\section*{Question}

Hydrogen at 500 Pa fills the gap of width $d=$ 2 \textmu m between a wafer and its chuck. The mean temperature of the two faces is $T=$ 300 K. Both faces have the same energy accommodation coefficient $s$, with an assumed value of 0.3. Hydrogen (molecular mass 2.016 amu) is modelled with an assumed constant heat-capacity ratio $G=7/5$, and its molecules as hard spheres of assumed diameter $D=$ 0.27 nm.

One condition is changed at a time, and all conditions not named keep their starting values. Predict the sign and size of the change in the heat-transfer coefficient $h$, first by reasoning and then by calculation, when
\begin{enumerate}
\item[(a)] the pressure is lowered to 250 Pa;
\item[(b)] the gap is narrowed to 1 \textmu m;
\item[(c)] the mean temperature is raised to 400 K at fixed pressure;
\item[(d)] the mean temperature is raised to 400 K at fixed number density, as in a sealed gap;
\item[(e)] the accommodation coefficient of both faces rises to an assumed 0.6;
\item[(f)] helium (atomic mass 4.003 amu, $G=5/3$) replaces hydrogen as the backside process gas, with the same assumed $s$ and $D$.
\end{enumerate}

\section*{Solution}

\subsection*{The regime}

For hard spheres in equilibrium the mean free path is
\begin{equation}
\lambda=\frac{k_BT}{\sqrt2\,\pi D^2p}.
\end{equation}
At the start $\lambda=$ 25.6 \textmu m, so $\lambda/d=$ 12.8. The solution therefore takes the free-molecular limit, in which molecules cross the gap without meeting one another. Changes (a), (b) and (c) raise $\lambda/d$. Changes (d), (e) and (f) leave it as it was, because $\lambda$ depends on $D$ and on the number density $n=p/(k_BT)$ alone.

\subsection*{The coefficient}

Let the wafer be at $T_w$ and the chuck at $T_c<T_w$, and define $h$ as the limit of $q/(T_w-T_c)$ for a vanishing temperature difference, where $q$ is the heat flux from wafer to chuck. In the steady state without net gas flow, equal particle fluxes $J$ cross the gap in both directions. In this limit $J$ takes its equilibrium value,
\begin{equation}
J=n\sqrt{\frac{k_BT}{2\pi m}}=\frac{p}{\sqrt{2\pi mk_BT}} .
\end{equation}

Molecules leaving a face in equilibrium at temperature $T$ carry a mean translational energy $2k_BT$, since fast molecules cross more often. The internal heat capacity per molecule is $k_B\left[1/(G-1)-3/2\right]$. The energy carried per molecule thus rises with temperature at the rate
\begin{equation}
k_B\left[2+\frac{1}{G-1}-\frac32\right]=k_B\,\frac{G+1}{2(G-1)} .
\end{equation}

Let $E_w$ and $E_c$ be the energy fluxes that the particle flux $J$ would carry after full accommodation to the wafer and to the chuck. The coefficient $s$ applies to translational and internal energy alike. The actual energy fluxes, $E_\downarrow$ leaving the wafer and $E_\uparrow$ leaving the chuck, obey
\begin{equation}
E_\downarrow=(1-s)E_\uparrow+sE_w,\qquad
E_\uparrow=(1-s)E_\downarrow+sE_c .
\end{equation}
Subtracting the second from the first gives
\begin{equation}
q=E_\downarrow-E_\uparrow=\frac{s}{2-s}\,(E_w-E_c).
\end{equation}
With $E_w-E_c=Jk_B\frac{G+1}{2(G-1)}(T_w-T_c)$ the coefficient becomes
\begin{equation}
h=\frac{s}{2-s}\;\frac{G+1}{2(G-1)}\;p\,\sqrt{\frac{k_B}{2\pi mT}} .
\end{equation}
For hydrogen the factor containing $G$ equals 3. The starting value in this model is $h=$ 392 W\,m$^{-2}$\,K$^{-1}$. Primes below mark values after a change.

\subsection*{(a) Lower pressure}

\textbf{Reasoning.} Each crossing molecule carries the same energy difference as before, but fewer molecules cross. At fixed temperature their flux is proportional to pressure, so $h$ falls in the same proportion.

\textbf{Calculation.}
\begin{equation}
\frac{h'}{h}=\frac{p'}{p}=0.500,\qquad h'=196\ \mathrm{W\,m^{-2}\,K^{-1}} .
\end{equation}

\subsection*{(b) Narrower gap}

\textbf{Reasoning.} A narrower gap holds fewer molecules per unit area, but each one crosses it sooner. The two effects cancel, so $h$ does not change.

\textbf{Calculation.} Per unit area, $nd/2$ molecules move towards the wafer, and one with normal speed $|v_x|$ crosses the gap in the time $d/|v_x|$. The rate of arrival is
\begin{equation}
\frac{nd}{2}\left\langle\frac{|v_x|}{d}\right\rangle
=\frac n2\sqrt{\frac{2k_BT}{\pi m}}
=n\sqrt{\frac{k_BT}{2\pi m}}=J .
\end{equation}
The width has dropped out, and $h'/h=1$.

\subsection*{(c) Higher temperature at fixed pressure}

\textbf{Reasoning.} The molecules move faster, in proportion to $T^{1/2}$, but their density falls as $T^{-1}$. The loss in density outweighs the gain in speed, so $h$ falls.

\textbf{Calculation.}
\begin{equation}
\frac{h'}{h}=\sqrt{\frac{T}{T'}}=0.866,
\end{equation}
a decrease of 13.4\,\%.

\subsection*{(d) Higher temperature at fixed density}

\textbf{Reasoning.} The density no longer falls, and the gain in speed remains. The sign is opposite to that in (c).

\textbf{Calculation.} Inserting $p=nk_BT$ into the result for $h$ gives $h\propto n\,T^{1/2}$, hence
\begin{equation}
\frac{h'}{h}=\sqrt{\frac{T'}{T}}=1.15,
\end{equation}
an increase of 15.5\,\%. The pressure has risen to 667 Pa.

\subsection*{(e) Better accommodation}

\textbf{Reasoning.} The coefficient $s$ doubles. In $s/(2-s)$ the numerator doubles while the denominator shrinks, so $h$ more than doubles.

\textbf{Calculation.}
\begin{equation}
\frac{h'}{h}=\frac{s'}{s}\;\frac{2-s}{2-s'}=2.43 .
\end{equation}
For a small change the relative response is
\begin{equation}
\frac{d\ln h}{d\ln s}=\frac{2}{2-s},
\end{equation}
which exceeds 1 for $0<s\le1$ and grows with $s$.

The heat-transfer coefficient climbs ever more steeply as accommodation improves, and beyond the starting value of $s$ it pulls away from simple proportionality. The figure shows $h$ against $s$ for hydrogen at 500 Pa and 300 K, together with a straight line through the origin and the starting point at $s=$ 0.3.

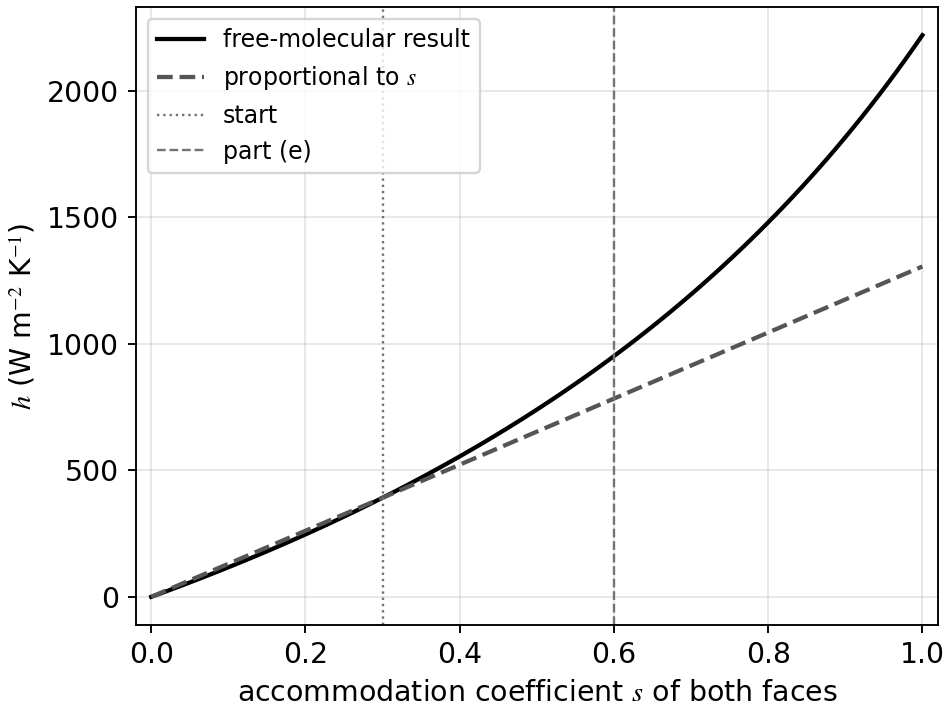

\subsection*{(f) Helium in place of hydrogen}

\textbf{Reasoning.} Two changes act in the same direction. The heavier atoms are slower, so at equal pressure and temperature fewer of them strike each face. Each atom also carries less energy per kelvin, because it has no rotation: the factor containing $G$ drops from 3 to 2. Hence $h$ falls.

\textbf{Calculation.}
\begin{equation}
\frac{h'}{h}=\frac23\sqrt{\frac{m_{\mathrm{H_2}}}{m_{\mathrm{He}}}}=0.473,
\qquad h'=185\ \mathrm{W\,m^{-2}\,K^{-1}} .
\end{equation}
The coefficient falls to less than half its starting value.

\subsection*{Answers}

\begin{center}
\begin{tabular}{llcc}
Part & Change & Sign of $h'-h$ & $h'/h$ \\
\hline
(a) & pressure lowered & $-$ & 0.500 \\
(b) & gap narrowed & 0 & 1 \\
(c) & temperature raised, fixed $p$ & $-$ & 0.866 \\
(d) & temperature raised, fixed $n$ & $+$ & 1.15 \\
(e) & accommodation raised & $+$ & 2.43 \\
(f) & helium for hydrogen & $-$ & 0.473 \\
\end{tabular}
\end{center}